PAIRING WITH ELECTRON REPULSION: THE ASSUMPTION OF NO RESONANCE INSIDE A SUBLATTICE

1. Premises

- Alternant π system, M centres, starred and unstarred sets; ε_r = +1 on starred, −1 on unstarred centres.
- Unit cores, equal α, equal γ_rr = γ₁₁, real β_rs, fixed geometry.
- PPP Hamiltonian, up to a constant:

H₀ = α Σ n_r + Σ_(r<s) β_rs K_rs + γ₁₁ Σ n_r↑ n_r↓ + ½ Σ_(r≠s) γ_rs (n_r − 1)(n_s − 1)

K_rs = Σ_σ (a†_rσ a_sσ + a†_sσ a_rσ)

- Assumption examined: β_rs = 0 when r and s belong to the same set.
- I = E(M−1) − E(M), A = E(M) − E(M+1), with ground-state energies. Hence I + A = E(M−1) − E(M+1).

2. Where the assumption enters

Apply the unitary map a_rσ → ε_r a†_rσ. Term by term:

- n_rσ → 1 − n_rσ, so (n_r − 1)(n_s − 1) is unchanged.
- The α and γ₁₁ terms together gain −(2α + γ₁₁)(N − M).
- K_rs → −ε_r ε_s K_rs. Between the sets ε_r ε_s = −1 and K_rs survives. Inside a set ε_r ε_s = +1 and K_rs changes sign.

The assumption is needed at the last step. With it, H₀ → H₀ − (2α + γ₁₁)(N − M). The map turns N electrons into 2M − N, so

I + A = −2α − γ₁₁,

the same for every alternant with these α and γ₁₁.

3. Dropping it

Add resonance β′ between centres that share a neighbour (1,3 pairs):

H(β′) = H₀ + W, W = β′ Σ_(1,3 pairs) K_rs.

Now W → −W, so the map sends H(β′) to H(−β′) − (2α + γ₁₁)(N − M). Therefore

E(M+1; β′) = E(M−1; −β′) + 2α + γ₁₁

I + A = −2α − γ₁₁ + Δ, Δ = E(M−1; β′) − E(M−1; −β′).

Δ is odd in β′. If the cation ground state Ψ₋ is non-degenerate apart from spin at β′ = 0, the first correction is

Δ = 2⟨Ψ₋|W|Ψ₋⟩,

and the next term is of order β′³.

4. Matrix element for acenes

Estimate: replace Ψ₋ by a determinant D₋ of Hückel orbitals with equal nearest-neighbour β < 0 and orbital energies α + βx.

- The neutral closed-shell determinant is its own image under the map, up to a phase. Since W → −W, its ⟨W⟩ is 0.
- D₋ lacks one electron in the HOMO h (real, normalised). Hence ⟨D₋|W|D₋⟩ = −β′ hᵀBh, where B is the adjacency matrix of 1,3 pairs.
- Let A now denote the nearest-neighbour adjacency matrix. In an acene each 1,3 pair has one common neighbour, so A² = B + diag(d_r), d_r being the number of neighbours.
- d_r is 3 on fusion centres and 2 elsewhere. With f the HOMO weight on fusion centres, hᵀBh = x² − 2 − f.

Δ = 2β′(2 + f − x²)

HOMO of an acene with n rings: two rails of 2n + 1 centres, joined at positions 0, 2, …, 2n. Take opposite signs on the two rails, amplitudes a_k at position 2k and b_k at position 2k − 1:

x b_k = a_(k−1) + a_k, (x + 1) a_k = b_k + b_(k+1), b₀ = b_(n+1) = 0.

Eliminating a_k gives b_k ∝ sin kθ and x(x + 1) = 2 + 2 cos θ. For n = 2, 3, 4 the HOMO has θ = nπ/(n + 1):

x = [−1 + √(9 + 8 cos θ)]/2

Summing squares, and leaving out the end positions 0 and 2n, which are not fusion centres:

f = [x − 4 sin²θ/((n + 1)(x + 1))]/(2x + 1)

5. Size in naphthalene, anthracene and tetracene

Assumed model parameters: α = −11 eV, γ₁₁ = 10 eV, β′ = −0.2 eV. Pairing alone gives I + A = 12.0 eV for all three.

Naphthalene (n = 2): x = 0.618, f = 0, Δ = −0.647 eV, I + A = 11.35 eV.
Anthracene (n = 3): x = 0.414, f = 0.0332, Δ = −0.745 eV, I + A = 11.26 eV.
Tetracene (n = 4): x = 0.295, f = 0.0513, Δ = −0.786 eV, I + A = 11.21 eV.

- In this model the correction lowers I + A by 5.39 % in naphthalene and 6.55 % in tetracene.
- Most of it is a common shift. The drift from naphthalene to tetracene is −0.138 eV.

How far does I + A move from the pairing value when β′ is no longer zero? The first-order Hückel estimate is plotted against β′ for the three acenes, with α = −11 eV and γ₁₁ = 10 eV held fixed. The lines start together from the pairing value at β′ = 0 and fall as β′ becomes more negative, least for naphthalene and most for tetracene, but they stay much closer to one another than to the pairing value.

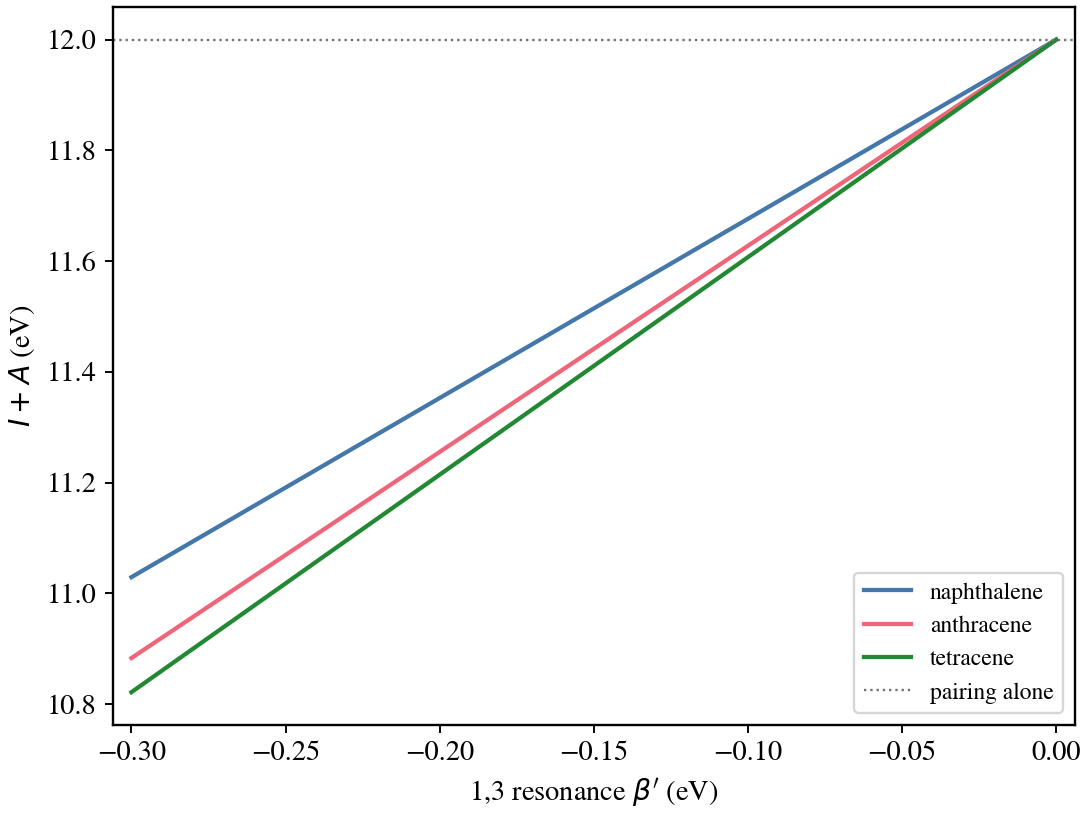

6. Check with correlation: three-centre chain

Further assumed parameters: β = −2.5 eV, γ₁₂ = γ₂₃ = 7 eV, γ₁₃ = 5 eV.

- Hückel determinant: the cation has two electrons in the orbital (1/2, 1/√2, 1/2), so ⟨W⟩ = β′ and Δ = 2β′ = −0.400 eV.
- Full CI: Δ = E(2; β′) − E(2; −β′) = −0.363 eV.

In this chain full CI gives Δ the same sign as the Hückel determinant and a smaller magnitude.